\section*{The optimal decorrelation loop beyond a single correlation time}

\subsection*{Statement}

A stationary Markov chain is advanced by steps that cost a computer time $t_{\rm move}$ each. After every $p$-th step an observable of finite variance $\sigma^2$ is evaluated at a cost $t_{\rm eval}>0$; the $p$ steps between two evaluations form the decorrelation loop. The efficiency $\kappa$ is the reciprocal of the product of the variance of the mean and the total computer time. In the limit of a long run,
\begin{equation}
\kappa=\frac{1}{\sigma^2\,\tau(p)\,t_{\rm step}},\qquad t_{\rm step}=p\,t_{\rm move}+t_{\rm eval}.
\label{eq:eff}
\end{equation}
Here $\tau(p)$ is the integrated autocorrelation time of the evaluated samples, normalised so that independent samples have $\tau=1$, and $\tau_1\equiv\tau(1)$. The best loop minimises the cost
\begin{equation}
C(p)=(p+r)\,\tau(p),\qquad r=t_{\rm eval}/t_{\rm move}.
\label{eq:cost}
\end{equation}
We treat $p$ as a real variable and take the optima to lie above $p=1$.

If the autocorrelation after $k$ steps is a single exponential $\rho^k$ with $0<\rho<1$, then
\begin{equation}
\tau_{\rm exp}(p)=\frac{1+\rho^p}{1-\rho^p}=\coth p\theta,\qquad
\rho=\frac{\tau_1-1}{\tau_1+1}=e^{-2\theta}.
\label{eq:single}
\end{equation}
The best loop $p_0$ and its cost $C_0$ follow from
\begin{equation}
\sinh 2x_0-2x_0=2r\theta,\qquad p_0=\frac{x_0}{\theta},\qquad C_0=\frac{\cosh^2x_0}{\theta},
\label{eq:opt}
\end{equation}
and $p_0^3\simeq 3\tau_1^2r/2$ when $1\ll p_0\ll\tau_1$.

The assumption examined here is the single exponential. It is replaced by two premises: the chain obeys detailed balance, and the fluctuation of the observable is a combination of finitely many eigenfunctions (modes) of the transition operator, with eigenvalues $0<\rho_a<1$. Mode $a$ carries a fraction $w_a$ of the variance and has its own correlation time
\begin{equation}
T_a=\frac{1+\rho_a}{1-\rho_a}=\coth\theta_a .
\end{equation}
Angle brackets denote averages over modes with the weights $w_a$. Then $\tau_1=\langle T\rangle$, and we keep $\coth\theta=\tau_1$ as the definition of $\theta$, so that chains are compared at equal $\tau_1$. The spread of the mode times is measured by
\begin{equation}
V=\langle (T-\tau_1)^2\rangle,\qquad \epsilon=\frac{V\sinh^4\theta}{\theta^2},
\label{eq:eps}
\end{equation}
and we write $b=\theta\coth\theta$. For $\tau_1\to\infty$ one has $b\to1$ and $\epsilon\simeq V/\tau_1^2$. Orders in $\epsilon$ refer to scaling all differences $T_a-\tau_1$ to zero at fixed $w_a$, $\tau_1$ and $r$. Four results hold.

\paragraph{1. Bounds.} For $p\ge1$ and any spread,
\begin{equation}
\coth p\theta\;\le\;\tau(p)=\langle\coth p\theta_a\rangle\;\le\;1+\frac{\tau_1-1}{p}.
\label{eq:bounds}
\end{equation}
The single exponential therefore gives the highest efficiency compatible with given $\sigma^2$, $\tau_1$ and costs under these premises.

\paragraph{2. First correction.} With $x=p\theta$,
\begin{equation}
\tau(p)=\coth x+\epsilon\,g(x)+O(\epsilon^{3/2}),\qquad
g(x)=\frac{x\,(x\coth x-b)}{\sinh^2x}.
\label{eq:first}
\end{equation}

\paragraph{3. Corrected optimum.} The best loop $p_*$ and its cost are
\begin{align}
p_*&=p_0\left[1-\epsilon\,h(x_0)\right]+O(\epsilon^{3/2}),\label{eq:shift}\\
C(p_*)/C_0&=1+\epsilon\,g(x_0)\tanh x_0+O(\epsilon^{3/2}),\label{eq:rise}
\end{align}
where
\begin{equation}
h(x)=c^2(1-xc)+\frac b2\left(c^2+1-\frac cx\right),\qquad c=\coth x.
\label{eq:h}
\end{equation}
The penalty for keeping the uncorrected loop is of second order:
\begin{equation}
\frac{C(p_0)}{C(p_*)}-1=\left[\frac{\epsilon\,x_0\,h(x_0)}{\cosh x_0}\right]^2+O(\epsilon^{5/2}).
\label{eq:loss}
\end{equation}

\paragraph{4. Cube law.} If $1\ll p_*\ll T_a$ for every mode, then for any spread
\begin{equation}
p_*^3\simeq\frac{3\tau_1^2\,t_{\rm eval}}{2K\,t_{\rm move}},\qquad K=\langle T\rangle\langle 1/T\rangle\ge1 .
\label{eq:cube}
\end{equation}

\subsection*{Where the assumption enters}

Let $\gamma(k)$ be the autocorrelation of the observable $A$ after $k$ steps, with $\gamma(0)=1$. Among $M$ samples there are $M-k$ pairs separated by $k$ loops, so the mean $\bar A$ has the variance
\begin{equation}
\mathrm{Var}\,\bar A=\frac{\sigma^2}{M}\left[1+2\sum_{k=1}^{M-1}\left(1-\frac kM\right)\gamma(kp)\right].
\end{equation}
If $\gamma$ is absolutely summable, the bracket tends for $M\to\infty$ to
\begin{equation}
\tau(p)=1+2\sum_{k=1}^{\infty}\gamma(kp).
\label{eq:sum}
\end{equation}
The run takes the time $Mt_{\rm step}$, and $M$ cancels from the product of variance and time. This gives Eqs.~\eqref{eq:eff} and \eqref{eq:cost} with no assumption on the shape of $\gamma$.

The shape enters when the sum \eqref{eq:sum} is carried out. For $\gamma(k)=\rho^k$ it is a geometric series and gives Eq.~\eqref{eq:single}; the case $p=1$ fixes $\rho$ in terms of $\tau_1$. The assumption thus lets the one number $\tau_1$ determine the whole function $\tau(p)$.

Under detailed balance the transition operator is self-adjoint in the scalar product weighted by the stationary distribution, so its eigenfunctions $\phi_a$ can be chosen orthonormal. Write the deviation of $A$ from its expectation as $\sum_aA_a\phi_a$. Each step multiplies component $a$ by $\rho_a$, and orthogonality removes the cross terms:
\begin{equation}
\gamma(k)=\sum_aw_a\rho_a^k,\qquad w_a=A_a^2/\sigma^2,\qquad \sum_aw_a=1 .
\label{eq:modes}
\end{equation}
Summing one geometric series per mode gives $\tau(p)=\langle\coth p\theta_a\rangle$, and in particular $\tau_1=\langle T\rangle$.

The minimum of $C$ remains unique. For $x>0$ the second derivatives of $x\coth x$ and $\coth x$ are $2(x\coth x-1)/\sinh^2x$ and $2\cosh x/\sinh^3x$, both positive. Hence $C(p)$ is a positive combination of strictly convex functions, and it diverges for $p\to0$ and for $p\to\infty$. The best integer loop is one of the two integers adjacent to $p_*$.

\subsection*{Proof of the bounds and of the first correction}

Regard the contribution of one mode as a function of its time, $f(T)=\coth p\vartheta$ with $T=\coth\vartheta$. Since $d\vartheta/dT=-\sinh^2\vartheta$,
\begin{align}
f'(T)&=\frac{p\sinh^2\vartheta}{\sinh^2p\vartheta},\\
f''(T)&=\frac{2p\sinh^4\vartheta}{\sinh^2p\vartheta}\,\bigl(p\coth p\vartheta-\coth\vartheta\bigr).
\label{eq:fpp}
\end{align}
The function $x\coth x$ increases with $x$, so the last factor is non-negative for $p\ge1$ and $f$ is convex. Jensen's inequality gives $\langle f(T)\rangle\ge f(\tau_1)$, the lower bound in Eq.~\eqref{eq:bounds}. For the upper bound, $\sinh p\vartheta\ge p\sinh\vartheta$ implies $f'\le1/p$. Integration from $T=1$, where $f\to1$, gives $f(T)\le1+(T-1)/p$, and the average over modes completes the proof.

The upper bound multiplied by $p+r$ is smallest at $p=\sqrt{r(\tau_1-1)}$. If this value is at least 1, the minimal cost is confined to
\begin{equation}
C_0\le C(p_*)\le\left(\sqrt r+\sqrt{\tau_1-1}\right)^2 .
\label{eq:range}
\end{equation}

For the first correction, expand $f$ about $\tau_1$. The linear term drops out of the average because $\langle T-\tau_1\rangle=0$, which leaves
\begin{equation}
\tau(p)=f(\tau_1)+\tfrac12Vf''(\tau_1)+O\bigl(\langle|T-\tau_1|^3\rangle\bigr).
\end{equation}
Setting $\vartheta=\theta$ and $p=x/\theta$ in Eq.~\eqref{eq:fpp} turns $\tfrac12Vf''$ into $\epsilon g(x)$, which is Eq.~\eqref{eq:first}. The correction vanishes at $p=1$, where $\tau_1$ is held fixed, and is positive for $p>1$.

\subsection*{Proof of the corrected optimum}

With $s=r\theta$ the scaled cost is
\begin{equation}
\theta C=\Phi_0+\epsilon\,\Phi_1+O(\epsilon^{3/2}),\qquad
\Phi_0=(x+s)\,c,\qquad \Phi_1=(x+s)\,g .
\end{equation}
Since $dc/dx=1-c^2$, the condition $\Phi_0'=c-(x+s)(c^2-1)=0$ reads
\begin{equation}
x_0+s=\frac{c}{c^2-1}=\sinh x_0\cosh x_0 .
\label{eq:stat}
\end{equation}
This gives $\Phi_0(x_0)=\cosh^2x_0$ and proves Eq.~\eqref{eq:opt}. The curvature at that point is
\begin{equation}
\Phi_0''(x_0)=2(c^2-1)\left[(x_0+s)c-1\right]=2 .
\end{equation}
Writing $g=(c^2-1)(x^2c-bx)$ and differentiating,
\begin{equation}
g'=(c^2-1)\left[2xc-b-x^2(3c^2-1)+2bxc\right].
\end{equation}
In $\Phi_1'=g+(x+s)g'$ we eliminate $x+s$ by Eq.~\eqref{eq:stat} and obtain
\begin{equation}
\Phi_1'(x_0)=2x_0c^2(1-x_0c)+b\left[x_0(c^2+1)-c\right]=2x_0\,h(x_0).
\end{equation}
The minimum moves by $\delta x=-\epsilon\,\Phi_1'/\Phi_0''=-\epsilon\,x_0h(x_0)$, which is Eq.~\eqref{eq:shift}. Because $\Phi_0$ is stationary at $x_0$, the first-order change of the minimal value is $\epsilon\,\Phi_1(x_0)$; division by $\Phi_0(x_0)$ gives Eq.~\eqref{eq:rise}. A loop that misses the minimum by $\delta x$ raises the scaled cost by $\tfrac12\Phi_0''\,\delta x^2=\delta x^2$ to leading order, and division by $\cosh^2x_0$ gives Eq.~\eqref{eq:loss}.

\subsection*{Proof of the cube law}

For $1\ll p\ll T_a$ we may use $\theta_a\simeq1/T_a$ and $\coth y\simeq1/y+y/3$, so that
\begin{equation}
C(p)\simeq\tau_1+\frac{r\tau_1}{p}+\frac{p^2+rp}{3}\,\langle1/T\rangle .
\end{equation}
The derivative vanishes when
\begin{equation}
\frac{r}{2p+r}=\frac{p^2\langle1/T\rangle}{3\tau_1}.
\end{equation}
The right side is small by the premise $p\ll T_a$. Hence $r\ll p$, the denominator on the left reduces to $2p$, and Eq.~\eqref{eq:cube} follows. The Cauchy--Schwarz inequality gives $K\ge1$, with equality when all mode times coincide, which is the single-exponential law. In this regime a spread shortens the best loop by the factor $K^{-1/3}$.

Expanding $1/T$ about $\tau_1$ gives $K\simeq1+V/\tau_1^2$, a relative shift of $-V/(3\tau_1^2)$. Equation~\eqref{eq:shift} agrees with this, since $h\to(2b-1)/3$ for $x\to0$ and $b\to1$ for large $\tau_1$.

\subsection*{Size for the parameter-derivative matrices of C$_2$}

Consider variational Monte Carlo for the twelve electrons of C$_2$, with a real trial function $\Psi$ that depends on $N$ parameters $\alpha_i$. Define $\Psi_i=\partial\Psi/\partial\alpha_i$, $O_i=\Psi_i/\Psi$ and the local energy $E_L=\hat H\Psi/\Psi$. Differentiating $E_L$ gives $\hat H\Psi_j/\Psi=O_jE_L+\partial E_L/\partial\alpha_j$. The overlap and Hamiltonian matrices of the derivatives, divided by the squared norm of $\Psi$, are therefore expectations over the normalised density proportional to $\Psi^2$:
\begin{equation}
S_{ij}=\mathrm E\left[O_iO_j\right],\qquad
H_{ij}=\mathrm E\left[O_i\left(O_jE_L+\frac{\partial E_L}{\partial\alpha_j}\right)\right].
\end{equation}
We assume that all these estimators have finite variance. One step consists of twelve Metropolis moves, each of an electron chosen at random. Its transition operator is the twelfth power of a self-adjoint operator, so it obeys detailed balance and has no negative eigenvalues.

One loop serves all matrix elements. Label them by $m$, and take as the error measure the sum of the variances of their means, with fixed positive weights $k_m$ that make the terms dimensionless. The preceding results then hold with
\begin{equation}
\sigma^2=\sum_mk_m\sigma_m^2,\qquad w_a=\frac1{\sigma^2}\sum_mk_mA_{ma}^2 ,
\end{equation}
where $A_{ma}$ is the component of element $m$ along mode $a$. Thus $V>0$ even if each element decays as a single exponential, provided two elements have different times.

All parameters that follow are assumed, and the results belong to this model of the calculation. We take $N=200$ and $t_{\rm move}=0.1$ ms. An evaluation costs $t_{\rm eval}=t_0+N^2t_{\rm acc}$, with $t_0=0.2$ ms for the local quantities and $t_{\rm acc}=20$ ns per index pair for accumulating the matrices, so that $r=10.0$. Two modes of equal weight have the times $\tau_1\pm\Delta$, with $\tau_1=20$ and $\Delta=4$, $10$ or $18$; hence $V=\Delta^2$.

The single exponential gives $x_0=0.865$, $p_0=17.28$ and $C_0=39.04$. The coefficients of the first correction are $h(x_0)=0.210$ and $g(x_0)\tanh x_0=0.150$. In the table, the rise is $C(p_*)/C_0-1$ and the penalty is $C(p_0)/C(p_*)-1$. Rows marked ``full'' come from minimising $(p+r)\langle\coth p\theta_a\rangle$ numerically, without expansion.

\begin{center}
\begin{tabular}{lccc}
\hline
$\Delta$ & 4 & 10 & 18\\
\hline
$\epsilon$ & 0.040 & 0.251 & 0.813\\
$p_*$, Eq.~\eqref{eq:shift} & 17.14 & 16.37 & 14.33\\
$p_*$, full & 17.14 & 16.44 & 16.66\\
rise (\%), Eq.~\eqref{eq:rise} & 0.60 & 3.76 & 12.19\\
rise (\%), full & 0.61 & 4.28 & 16.92\\
penalty (\%), Eq.~\eqref{eq:loss} & 0.0027 & 0.107 & 1.119\\
penalty (\%), full & 0.0027 & 0.089 & 0.037\\
\hline
\end{tabular}
\end{center}

For $\Delta=10$ the first correction shortens the loop by 5.3\% and raises the minimal cost by 3.8\%; both changes lie within a fifth of their full values. The best integer loop falls from 17 to 16. The cost of evaluating at every step, $C(1)=(1+r)\tau_1$, does not depend on the spread, and the gain in efficiency over that choice falls from a factor of 5.63 to 5.40. Here $p_*$ exceeds the shorter mode time, so the premise of Eq.~\eqref{eq:cube} is not met and Eq.~\eqref{eq:shift} is the form to use.

For $\Delta=18$ the first-order formula overstates the shift of the loop more than threefold and understates the rise. For any number of modes with the same $\tau_1$ and $r$, Eq.~\eqref{eq:range} limits the rise to 45\%.

The direction of the shift depends on the size of the matrices. By Eq.~\eqref{eq:opt}, $x_0$ grows with $r$ and hence with $N$. At the model's $\tau_1$ the function $h$ passes from positive to negative at $x=1.39$, which corresponds to $r=52.1$ and $N\approx500$. Just beyond this size a small spread lengthens the best loop.

At $N=200$ the penalty is less than a tenth of the rise for all three spreads. In this model, therefore, the assumption of a single exponential mainly overstates the attainable efficiency, while the loop it selects costs less than one per cent more than the best one.

The plot below shows the cost $C(p)$, without expansion, at $\tau_1=20$ and $r=10.0$ for the single exponential and the three spreads, together with the upper bound on the cost that follows from Eq.~\eqref{eq:bounds}. A growing spread lifts the curve from the single exponential towards that bound. For all three spreads the minimum is flat and stays close to the uncorrected loop $p_0=17.28$, marked by the vertical line.

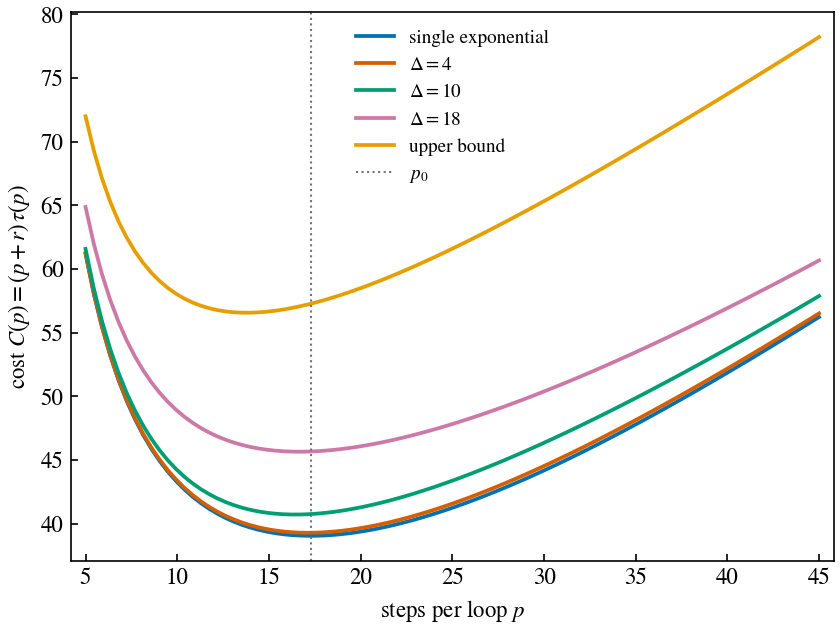

